Oxygen loss from ceria, CeO$_{2-\delta}$, leaves doubly charged vacancies and electrons, which must diffuse together to keep the crystal neutral. For ideal, undoped ceria their common diffusivity is $\tilde D=3D_vD_e/(D_e+2D_v)$, where $D_v$ and $D_e$ are the diffusivities of vacancies and electrons. We estimated how far two neglected effects shift this value at 1273 K, and accept the formula where each shift alone stays below 10 % (Fig. 1).

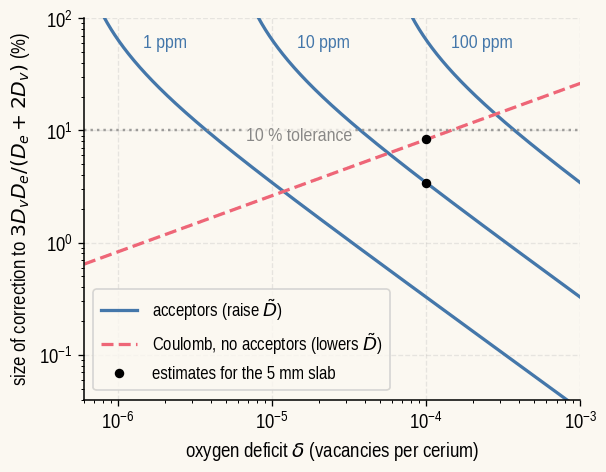

**Figure 1.** Estimated corrections to the simple formula for $\tilde D$ against oxygen deficit $\delta$, with typical transport data for ceria at 1273 K ($D_e/D_v\approx110$). Solid: fixed acceptors, in ppm of cerium. Dashed: Coulomb attraction between defects, from the Debye–Hückel limiting law for acceptor-free ceria. Sizes are plotted without sign; the two effects act in opposite directions. Dots: a 5 mm slab at $\delta=10^{-4}$, with the acceptor estimate for 10 ppm. Dotted: 10 % tolerance.

Acceptors set the lower end of the range. They reduce the number of electrons, so the two electrons that accompany each new vacancy change the electron density by a larger fraction, and the drive to spread out grows. The three solid curves have the same shape, displaced by one decade each: only the ratio of $\delta$ to the acceptor fraction $A$ matters. Each meets the dotted line at $\delta\approx4A$. The upper end comes from the dashed line. Attraction between opposite charges weakens the drive to spread, and it strengthens as the defects crowd together, reaching the tolerance at $\delta\approx1.5\times10^{-4}$. With 10 ppm of acceptors the formula therefore serves from about $4\times10^{-5}$ to $1.5\times10^{-4}$; with 1 ppm the range extends a further decade to the left.

The two limits meet when $4A\approx1.5\times10^{-4}$, that is, at about 40 ppm of acceptors. On the figure, the test is whether a solid curve crosses the dashed line below or above the tolerance. The 100 ppm curve fails it, so no deficit satisfies both conditions. Near that crossing the opposite shifts could largely cancel, and a measured $\tilde D$ might agree with the formula although neither of its assumptions holds.

The upper limit is the softer one. The limiting law is uncertain by about one percentage point at $\delta=10^{-4}$ and gives only the order of magnitude at $10^{-3}$. The range also presumes that few electrons bind to vacancies: an assumed binding energy of 0.3 eV would lower $\tilde D$ by only 2 % at $\delta=10^{-4}$, but about 0.47 eV would make this effect as large as the upper dot.